# Dyson's threefold way and level-repulsion exponents

## Statement

**Premise 1 (symmetry).** A group $G$ of unitary and antiunitary operators acts on a complex Hilbert space $V$ of finite dimension. For half-integer spin $G$ is the double group, so that it contains the rotation by $2\pi$, represented by $-1$. Its unitary elements form the subgroup $G_0$. If antiunitary elements exist, $T$ denotes one of them; then $G=G_0\cup TG_0$ and $T^2\in G_0$.

**Premise 2 (Hamiltonian).** The Hermitian operator $H$ on $V$ commutes with every element of $G$.

A complex subspace $W\neq 0$ invariant under $G$ carries an *irreducible corepresentation* if it contains no smaller nonzero invariant complex subspace. An *intertwiner* between invariant subspaces is a complex-linear map that commutes with all of $G$, and two such subspaces are *equivalent* if an invertible intertwiner connects them. The *commutant* $\mathbb D$ of $W$ is the set of intertwiners from $W$ to itself.

**Result 1.** The commutant is isomorphic to the real numbers $\mathbb R$, the complex numbers $\mathbb C$ or the quaternions $\mathbb H$. Its real dimension is the Dyson index $\beta=1$, $2$ or $4$.

**Result 2.** The Hamiltonian splits into one block for each class of equivalent irreducible corepresentations. If $W$ occurs $m$ times, its block is an $m\times m$ matrix $h$ that is real symmetric, complex Hermitian or quaternion Hermitian, according to $\mathbb D$. Each of its $m$ eigenvalues is a level of $H$ with degeneracy $\dim W$.

**Premise 3 (statistics).** The independent real components of $h$ have a probability density proportional to

$$\exp\left(-\frac{\|h\|^2}{2\sigma^2}\right),\qquad \|h\|^2=\sum_{i,j}|h_{ij}|^2, \tag{1}$$

where $\sigma$ is an energy scale. Let $S$ be the spacing of two adjacent eigenvalues of the same block, with each symmetry multiplet counted once, and let $s=S/\langle S\rangle$.

**Result 3.** For every $m\ge2$ the density of $s$ obeys $P(s)\sim K s^\beta$ as $s\to0$, with a constant $K>0$.

**Result 4.** For $m=2$ the densities, known as the Wigner surmises, are

$$P_1(s)=\frac{\pi}{2}\,s\,e^{-\pi s^2/4},\qquad P_2(s)=\frac{32}{\pi^2}\,s^2e^{-4s^2/\pi},\qquad P_4(s)=\frac{2^{18}}{3^6\pi^3}\,s^4e^{-64s^2/(9\pi)}. \tag{2}$$

## Proof

### Step 1. Reduction and Schur's lemma

A unitary operator preserves scalar products, and an antiunitary one obeys $\langle Tu,Tv\rangle=\langle v,u\rangle$. Both preserve orthogonality, so the orthogonal complement of an invariant subspace is invariant. Repeated splitting therefore writes $V$ as an orthogonal sum of irreducible subspaces.

The kernel and the image of an intertwiner are invariant complex subspaces. Between irreducible subspaces an intertwiner is consequently either zero or invertible. Its adjoint is also an intertwiner, because $(gAg^{-1})^\dagger=gA^\dagger g^{-1}$ for unitary and antiunitary $g$ alike.

### Step 2. The commutant is a real division algebra

Sums, products and real multiples of elements of $\mathbb D$ lie in $\mathbb D$. Complex multiples need not, since $T(iA)=-iTA$. By Step 1 every nonzero element has an inverse, which again commutes with $G$. Thus $\mathbb D$ is an associative real division algebra of finite dimension. By the theorem of Frobenius such an algebra is isomorphic to $\mathbb R$, $\mathbb C$ or $\mathbb H$, which proves Result 1.

The adjoint acts on $\mathbb D$ as the conjugation of that algebra. To see this, let $A\in\mathbb D$ be Hermitian, with a real eigenvalue $\lambda$. Then $A-\lambda$ lies in $\mathbb D$ and is not invertible, so $A=\lambda$. Now let $e\in\mathbb D$ be an imaginary unit, $e^2=-1$. The product $e^\dagger e$ is Hermitian and positive, hence a number $\lambda>0$, and so $e^\dagger=-\lambda e$. Squaring gives $\lambda^2=1$, and therefore $e^\dagger=-e$. For every $q\in\mathbb D$ it follows that $q^\dagger=\bar q$ and $q^\dagger q=|q|^2$, the sum of the squares of its $\beta$ real components.

### Step 3. The blocks of the Hamiltonian

If $A$ is an invertible intertwiner between two irreducible subspaces, $A^\dagger A$ is a positive number by Step 2, and $A$ can be rescaled to be unitary. The $m$ copies of $W$ can thus be identified with one another so that $G$ acts identically on each.

Let $\Pi_i$ be the orthogonal projector on the $i$th irreducible subspace. It commutes with $G$, so $\Pi_iH\Pi_j$ is an intertwiner. This map vanishes between inequivalent subspaces, and between two copies of $W$ it is an element $h_{ij}\in\mathbb D$. Hermiticity of $H$ becomes

$$h_{ji}=\overline{h_{ij}}.$$

Conversely, every such matrix defines a Hermitian operator commuting with $G$. The block has $m$ real diagonal entries and $m(m-1)/2$ independent off-diagonal entries with $\beta$ real components each.

The eigenspaces of $H$ within the block are invariant, so they split into orthogonal irreducible subspaces. Each of these projects nontrivially on at least one copy of $W$ and is therefore equivalent to $W$. The unitary intertwiner that carries the original copies to the new ones is a matrix $U$ over $\mathbb D$, and

$$h=UEU^\dagger,\qquad U^\dagger U=1,\qquad E=\operatorname{diag}(E_1,\dots,E_m), \tag{3}$$

with real $E_i$. Each $E_i$ belongs to one copy of $W$, which completes the proof of Result 2.

### Step 4. Which algebra occurs

If $G$ has no antiunitary element, Schur's lemma for complex representations gives $\mathbb D=\mathbb C$ and $\beta=2$.

Otherwise let $\mathcal C$ be the complex algebra of operators on $W$ that commute with $G_0$. The map $\tau(A)=TAT^{-1}$ sends $\mathcal C$ to itself and is antilinear. Its square is the identity because $T^2\in G_0$, and its fixed elements form $\mathbb D$. The decomposition

$$A=\frac{A+\tau(A)}{2}+i\,\frac{A-\tau(A)}{2i}$$

shows that $\mathcal C=\mathbb D\oplus i\mathbb D$. Hence $\beta$ equals the complex dimension of $\mathcal C$.

Choose a subspace $Y\subseteq W$ irreducible under $G_0$. Since $T^{-1}G_0T=G_0$, the subspace $TY$ is irreducible under $G_0$ as well. The sum $Y+TY$ is invariant under $G$ and so equals $W$. Two irreducible subspaces either coincide or meet in zero, and Schur's lemma for $G_0$ leaves three cases:

| $W$ restricted to $G_0$ | $\mathcal C$ | $\beta$ | $\mathbb D$ |
|---|---|---|---|
| irreducible, $TY=Y$ | multiples of the identity | 1 | $\mathbb R$ |
| $Y\oplus TY$, inequivalent parts | $\mathbb C\oplus\mathbb C$ | 2 | $\mathbb C$ |
| $Y\oplus TY$, equivalent parts | complex $2\times2$ matrices | 4 | $\mathbb H$ |

### Step 5. Four symmetry groups of one electron

Let $T$ be time reversal of a spin-1/2 particle. It obeys $T^2=-1$ and commutes with spin rotations and spatial operations. Then $\langle u,Tu\rangle=\langle T^2u,Tu\rangle=-\langle u,Tu\rangle$, so $u$ and $Tu$ are orthogonal and form a Kramers pair.

**(a) Time reversal and spin rotations.** Here $G_0=SU(2)$. A real orbital multiplied by the two spin states spans a space that is invariant under $T$ and irreducible under $G_0$. Thus $\beta=1$ and $\dim W=2$.

**(b) Time reversal with spin–orbit coupling and no spatial symmetry.** Here $G_0=\{1,-1\}$, and the lines through $u$ and $Tu$ are equivalent. Thus $\beta=4$ and $\dim W=2$. In the basis $(u,Tu)$, time reversal is complex conjugation followed by the matrix $J$ below, and the condition $AJ=JA^*$ for commuting with $T$ gives the quaternions explicitly:

$$J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad A=\begin{pmatrix}z&w\\-w^*&z^*\end{pmatrix},\qquad A^\dagger A=|z|^2+|w|^2 .$$

**(c) As (b), with one mirror plane.** In the double group the reflection $M$ obeys $M^2=-1$. If $Mu=iu$, then $MTu=-iTu$, so the two lines are inequivalent. Commutation with $M$ forces $w=0$, leaving $\beta=2$ and $\dim W=2$.

**(d) As (b), with time reversal broken by a magnetic field.** Here $G=\{1,-1\}$, so $\beta=2$ and $\dim W=1$.

In each case the one-electron space contains a single class of $W$, and the whole spectrum is one block.

### Step 6. The joint density of the eigenvalues

Differentiate (3) and put $\Omega=U^\dagger dU$, which is anti-Hermitian because $U^\dagger U=1$:

$$U^\dagger\,dh\,U=dE+\Omega E-E\Omega .$$

The real numbers $E_i$ commute with all elements of $\mathbb D$. The diagonal entries on the right are therefore $dE_i$, and the off-diagonal entries are $(E_j-E_i)\,\Omega_{ij}$.

The norm in (1) equals $\operatorname{Re}\operatorname{tr}h^2$, and the real part of the trace is cyclic over all three algebras. Conjugation by $U$ thus preserves the norm, and with it the volume element. Each pair $i<j$ contributes $\beta$ real components, each multiplied by $E_j-E_i$, so the volume element is proportional to

$$\prod_{i<j}|E_j-E_i|^\beta\;\prod_i dE_i\;\prod_{i<j}d^\beta\Omega_{ij}.$$

The last product does not depend on the eigenvalues, and its integral over the compact set of eigenvector choices is a constant. With $\|h\|^2=\sum_iE_i^2$, the density of the ordered eigenvalues $E_1<\dots<E_m$ is

$$p(E_1,\dots,E_m)\propto\prod_{i<j}(E_j-E_i)^\beta\,\exp\left(-\sum_i\frac{E_i^2}{2\sigma^2}\right). \tag{4}$$

### Step 7. Small spacings

For an adjacent pair write $E_k=c-S/2$ and $E_{k+1}=c+S/2$, a substitution with unit Jacobian. The pair's own factor in (4) is $S^\beta$. The density of $S$ is this factor times the integral of the remaining factors over $c$ and the other eigenvalues.

For $S\le\sigma$ the remaining integrand is bounded by a fixed polynomial times a Gaussian. As $S\to0$ it tends to a function that is positive on a set of nonzero measure. By dominated convergence the integral tends to a finite positive constant. Rescaling $S$ by its mean leaves the exponent unchanged, which proves Result 3.

### Step 8. The two-level densities

For $m=2$ write

$$h=\begin{pmatrix}c+x&q\\ \bar q&c-x\end{pmatrix},\qquad c,x\in\mathbb R,\quad q\in\mathbb D .$$

The matrix $h-c$ has zero trace, and its square is $r^2=x^2+|q|^2$ times the identity. The eigenvalues are $c\pm r$, so $S=2r$. A degeneracy requires all $\beta+1$ real components of $(x,q)$ to vanish.

Since $\|h\|^2=2c^2+2r^2$, the vector $(x,q)$ has an isotropic Gaussian density. Its radial volume element is proportional to $r^\beta dr$, so $S$ has a density proportional to $S^\beta e^{-S^2/(4\sigma^2)}$, in agreement with (4). In the scaled variable,

$$P_\beta(s)=a_\beta\,s^\beta e^{-b_\beta s^2}.$$

The substitution $t=bs^2$ gives

$$\int_0^\infty s^k e^{-bs^2}ds=\frac{\Gamma\big((k+1)/2\big)}{2\,b^{(k+1)/2}} .$$

Normalisation uses this integral with $k=\beta$, and the condition $\langle s\rangle=1$ uses it with $k=\beta+1$. The ratio of the two conditions fixes $b_\beta$, and the first then fixes $a_\beta$:

$$b_\beta=\left[\frac{\Gamma\big((\beta+2)/2\big)}{\Gamma\big((\beta+1)/2\big)}\right]^2,\qquad a_\beta=\frac{2\,b_\beta^{(\beta+1)/2}}{\Gamma\big((\beta+1)/2\big)} .$$

With $\Gamma(1)=\Gamma(2)=1$, $\Gamma(3)=2$, $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(5/2)=3\sqrt\pi/4$, one obtains $b_1=\pi/4$, $b_2=4/\pi$ and $b_4=64/(9\pi)$. The prefactors are $a_1=\pi/2$, $a_2=32/\pi^2$ and $a_4=2^{18}/(3^6\pi^3)$. This proves Result 4.

The same substitution gives the probability of a spacing below $s_0$ through the lower incomplete gamma function $\gamma$:

$$F_\beta(s_0)=\int_0^{s_0}P_\beta(s)\,ds=\frac{\gamma\big((\beta+1)/2,\;b_\beta s_0^2\big)}{\Gamma\big((\beta+1)/2\big)} . \tag{5}$$

## Illustration: tunnelling spectrum of a model gold nanoparticle

Model a gold nanoparticle as an irregular grain of independent electrons, with the volume $\mathcal V=\pi L^3/6$ of a sphere of diameter $L$ = 6 nm. Assume the free-electron mass $m_e$ and an electron density $n$ = 6 × 10²² cm⁻³. Strong spin–orbit scattering is represented by case (b), with Premise 3 applied to the whole block. Assume further that the spacings follow the two-level densities (2) and that each distinct level gives one tunnelling resonance. The numbers below belong to this model.

The mean number of states below an energy is taken to be that of the free-electron gas, proportional to the power 3/2 of the energy. The grain holds $N=n\mathcal V$ = 6790 electrons, and its Fermi energy is

$$E_F=\frac{\hbar^2}{2m_e}\,(3\pi^2n)^{2/3},$$

or 5.59 eV. The density of states at $E_F$, including spin, is $3N/(2E_F)$. Each level holds $\dim W$ states, so the mean spacing is

$$\langle S\rangle=\frac{2E_F}{3N}\,\dim W .$$

After conversion of bias voltage to energy, let two adjacent resonances count as unresolved when their spacing is below $\varepsilon$ = 0.2 meV. Their fraction among all adjacent pairs is (5) at $s_0=\varepsilon/\langle S\rangle$. For the four groups of Step 5 at the same size and density:

| Case | $\beta$ | $\langle S\rangle$ (meV) | $s_0$ | Unresolved fraction |
|---|---|---|---|---|
| (a) no spin–orbit scattering | 1 | 1.10 | 0.182 | 0.0257 |
| (b) strong spin–orbit scattering | 4 | 1.10 | 0.182 | 4.41 × 10⁻⁴ |
| (c) as (b), with a mirror plane | 2 | 1.10 | 0.182 | 0.00637 |
| (d) as (b), time reversal broken | 2 | 0.549 | 0.364 | 0.0472 |

Cases (a) to (c) have the same twofold degeneracy and the same mean spacing, so their differences come from the commutant. Strong spin–orbit scattering lowers the unresolved fraction by a factor of 58 relative to case (a). Breaking time reversal then halves the mean spacing and changes $\beta$ from 4 to 2, which together raise the fraction by a factor of 107 relative to case (b).

Straight lines of slope $\beta+1$ appear at small $\varepsilon$ when the unresolved fraction (5) is plotted against $\varepsilon$ on logarithmic axes, here for the four cases at $L$ = 6 nm and $n$ = 6 × 10²² cm⁻³. Cases (c) and (d) share $\beta=2$ and run parallel there, with (d) higher by a factor of $2^3$ because its mean spacing is half as large. All four curves approach 1 once $\varepsilon$ exceeds the mean spacing.

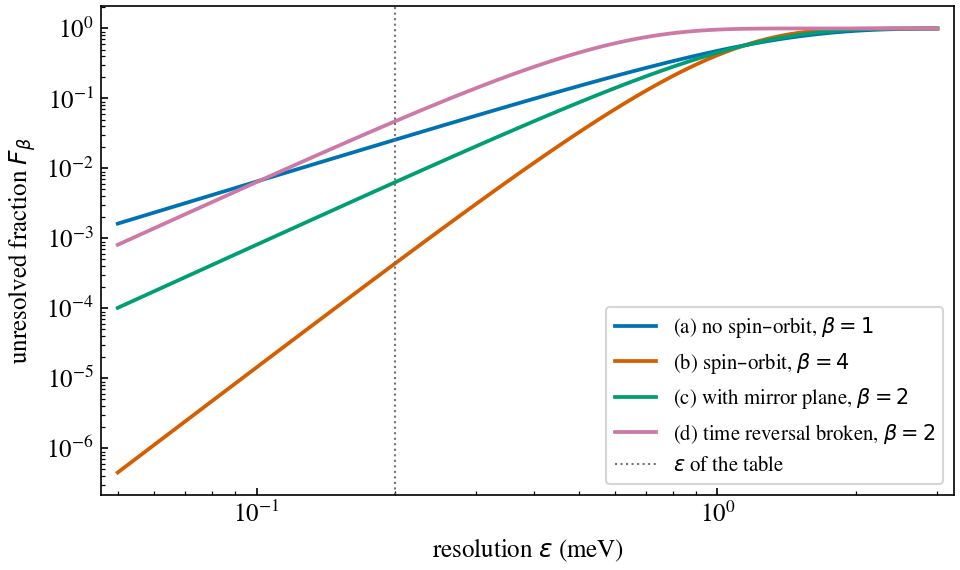

